Mathews–Lakshmanan oscillator: first-order correction for a model O₂ stretch

PROBLEM

A model of O₂ has two atoms of 16 amu each, reduced mass m = 8.0 amu, no rotation, and a stretch coordinate x that runs over the whole real line. Its Lagrangian is

L = m(ẋ² − α²x²)/[2(1 + λx²)], α > 0, λ > 0. (1)

Assumed model parameters: force constant k = mα² = 1200 N/m and λ = 5 Å⁻². All results are those of this model, not of the real molecule.

The quantum kinetic operator is defined as

T = −(ħ²/2m)[(1 + λx²) d²/dx² + λx d/dx], (2)

with scalar product ∫ φ*ψ dx/√(1 + λx²). Frequencies α, β, ω, Ω are angular frequencies.

(a) Solve the bound classical motion. Find frequency, energy and action for amplitude A = 0.1 Å.
(b) Find the bound levels and their number.
(c) Expand the levels to first order in λ at fixed α, bound the remainder, and evaluate for n = 0, 1, 2 and 10.
(d) Find the wavenumber of the 0 → 1 interval and compare it with the classical frequency.

SOLUTION

(a) Classical motion

The momentum is p = mẋ/(1 + λx²), so the mass m/(1 + λx²) depends on position. The Hamiltonian is

H = (1 + λx²)p²/2m + V(x), V(x) = mα²x²/[2(1 + λx²)]. (3)

V rises from 0 at x = 0 to the plateau D = mα²/2λ as |x| → ∞.

The Euler–Lagrange equation of (1), multiplied by (1 + λx²)²/m, is

(1 + λx²)ẍ − λxẋ² + α²x = 0. (4)

Try x = A sin Ωt. Then ẍ = −Ω²x and ẋ² = Ω²(A² − x²). The x³ terms cancel, leaving x[α² − Ω²(1 + λA²)] = 0. Hence

Ω² = α²/(1 + λA²). (5)

The bound motion, with energy E < D, is sinusoidal, and its frequency falls with amplitude. For λA² ≪ 1, Ω ≈ α(1 − λA²/2).

The energy is the potential at the turning point:

E = V(A) = mα²A²/[2(1 + λA²)] = m(α² − Ω²)/2λ. (6)

As A runs from 0 to ∞, E covers the range from 0 to D.

Define the action J = (1/2π)∮p dx. With θ = Ωt and b = λA²,

J = mΩA² (1/2π) ∫ cos²θ dθ/(1 + b sin²θ), θ from 0 to 2π.

The integrand equals [(1 + b)/(1 + b sin²θ) − 1]/b, and the mean of 1/(1 + b sin²θ) over a period is 1/√(1 + b). So J = mΩ[√(1 + b) − 1]/λ = m(α − Ω)/λ. Solve for Ω and insert in (6):

Ω = α − λJ/m, E = αJ − λJ²/2m. (7)

Numbers, with m = 1.328 × 10⁻²⁶ kg and λ = 5.00 × 10²⁰ m⁻²:

α = √(k/m) = 3.006 × 10¹⁴ s⁻¹
D = k/2λ = 1.20 × 10⁻¹⁸ J = 7.49 eV
λA² = 0.050
Ω = 0.9759 α = 2.933 × 10¹⁴ s⁻¹ (first order: 0.9750 α)
E = 5.71 × 10⁻²⁰ J = 0.357 eV
J = 1.92 × 10⁻³⁴ J s = 1.82 ħ

(b) Quantum levels

Change the coordinate:

u = arsinh(√λ x)/√λ, du = dx/√(1 + λx²).

Then d/du = √(1 + λx²) d/dx, and d²/du² is the bracket in (2). So T = −(ħ²/2m) d²/du², and the scalar product becomes ∫ φ*ψ du. The mass is now constant, and the potential is of Pöschl–Teller form:

V = D tanh²(√λ u). (8)

Set z = √λ u and K = ħ²λ/2m. Define s > 0 by D = K s(s + 1). With tanh²z = 1 − sech²z,

H = D + K G(s), G(σ) = −d²/dz² − σ(σ + 1) sech²z. (9)

A bound state is a normalisable eigenfunction with E < D, that is, with a negative eigenvalue of G(s).

Introduce Q = d/dz + σ tanh z and its adjoint Q† = −d/dz + σ tanh z. Multiplying out gives

Q†Q = G(σ) + σ², QQ† = G(σ − 1) + σ². (10)

Three consequences:

• For σ > 0 the function (cosh z)^(−σ) is normalisable and is annihilated by Q. Since Q†Q ≥ 0, it is the ground state of G(σ), with eigenvalue −σ².
• Q maps every other bound state of G(σ) to a bound state of G(σ − 1) with the same eigenvalue, and Q† maps back.
• For −1 < σ ≤ 0 the potential −σ(σ + 1) sech²z is non-negative, so G(σ) has no bound state.

Step down through σ = s, s − 1, s − 2, … Each positive σ supplies one level, and the chain stops at the first σ ≤ 0. Thus

Eₙ = D − K(s − n)², n = 0, 1, 2, … with n < s. (11)

Put β = ħλs/m. The condition D = K s(s + 1) becomes

α² = β(β + ħλ/m). (12)

Expanding the square in (11) gives Eₙ = K(2sn + s − n²), or

Eₙ = ħβ(n + 1/2) − λħ²n²/2m, n < mβ/(ħλ). (13)

The number of bound levels is finite for λ > 0.

Define the dimensionless parameter ε = ħλ/(mα), so that K = ħαε/2. The positive root of (12) is

β = ω − ħλ/2m, ω = α√(1 + ε²/4). (14)

Numbers, with ħ = 1.055 × 10⁻³⁴ J s:

ħα = 3.170 × 10⁻²⁰ J = 197.828 meV
K = 2.093 × 10⁻²² J = 1.306 meV
ε = 0.01321
ħβ = 196.526 meV
s = mβ/(ħλ) = 75.22

There are 76 bound levels, n = 0 to 75. By (11) the highest lies 0.065 meV below the plateau.

(c) Limit λ → 0

Insert (14) in (13), using ħβ = ħω − K:

Eₙ = ħω(n + 1/2) − K(n² + n + 1/2). (15)

As λ → 0 at fixed α and n, K → 0 and ω → α, while D and s grow without bound. The harmonic ladder ħα(n + 1/2) is recovered.

K is linear in λ, and ω − α starts at order λ². To first order, therefore,

Eₙ ≈ ħα(n + 1/2) + Δₙ, Δₙ = −(λħ²/2m)(n² + n + 1/2). (16)

Check by perturbation theory. In the coordinate u, neither T nor the scalar product contains λ. From tanh²z = z² − 2z⁴/3 + …, the potential (8) is

V = mα²u²/2 − mα²λu⁴/3 + …

In the harmonic state n, ⟨u⁴⟩ = 3(ħ/2mα)²(2n² + 2n + 1). The first-order shift is −mα²λ⟨u⁴⟩/3 = −(λħ²/4m)(2n² + 2n + 1), which is Δₙ.

The remainder Rₙ is (15) minus (16):

Rₙ = ħα[√(1 + ε²/4) − 1](n + 1/2).

Since √(1 + y) < 1 + y/2 for y > 0, we have 0 < Rₙ < ħαε²(n + 1/2)/8. Divide by |Δₙ|, with K = ħαε/2:

Rₙ/|Δₙ| < (ε/4)(n + 1/2)/(n² + n + 1/2) ≤ ε/4. (17)

For every bound level of the model, the remainder is below the fraction ε/4 = 0.33 % of the first-order shift.

The levels bend away from the harmonic ladder and flatten onto the plateau D = 7.49 eV, and the first-order curve cannot be told from the exact one: even at the highest level, n = 75, they differ by only 0.33 meV. The figure shows the exact levels (13), the first-order levels (16) and the ladder ħα(n + 1/2) as continuous functions of n, for λ = 5 Å⁻² and ħα = 197.8 meV.

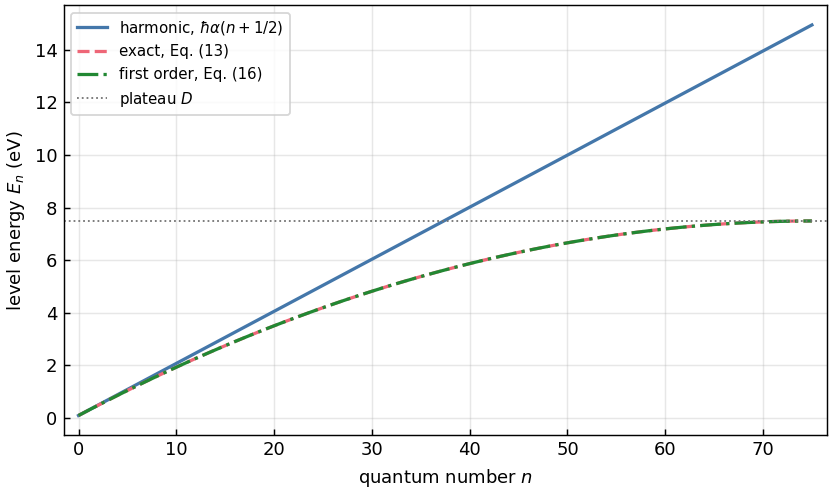

Energies in meV:

n = 0: harmonic 98.914, Δ₀ = -0.653, first order 98.261, from (13) 98.263
n = 1: harmonic 296.741, Δ₁ = -3.266, first order 293.476, from (13) 293.482
n = 2: harmonic 494.569, Δ₂ = -8.491, first order 486.078, from (13) 486.089
n = 10: harmonic 2077.190, Δ₁₀ = -144.346, first order 1932.844, from (13) 1932.889

(d) Level spacing and classical frequency

From (15), for n + 1 < s,

Eₙ₊₁ − Eₙ = ħω − ħαε(n + 1). (18)

Each interval is smaller than the one below it by ħαε = 2.61 meV. Dividing energies by hc (Planck constant times speed of light) gives the wavenumber of the 0 → 1 interval:

harmonic: ħα/hc = 1595.59 cm⁻¹
first-order correction: −ħαε/hc = -21.07 cm⁻¹
first-order result: ħα(1 − ε)/hc = 1574.52 cm⁻¹
from (18): (ħω − ħαε)/hc = 1574.55 cm⁻¹

The classical result (7) reads ħΩ = ħα − αεJ. Comparison with (18) shows that, to first order in λ, the spacing equals ħΩ at J = (n + 1)ħ.

For the 0 → 1 interval, J = ħ and Ω = α(1 − ε). By (5), the classical orbit with this frequency has amplitude

A = √{[(1 − ε)⁻² − 1]/λ} = 0.0734 Å.

The Bohr–Sommerfeld rule J = (n + 1/2)ħ, inserted in (7), gives the energies ħα(n + 1/2) − K(n + 1/2)². These exceed (16) by K/4 = 0.327 meV for every n. The rule therefore reproduces the first-order spacings and misses the first-order levels by this constant.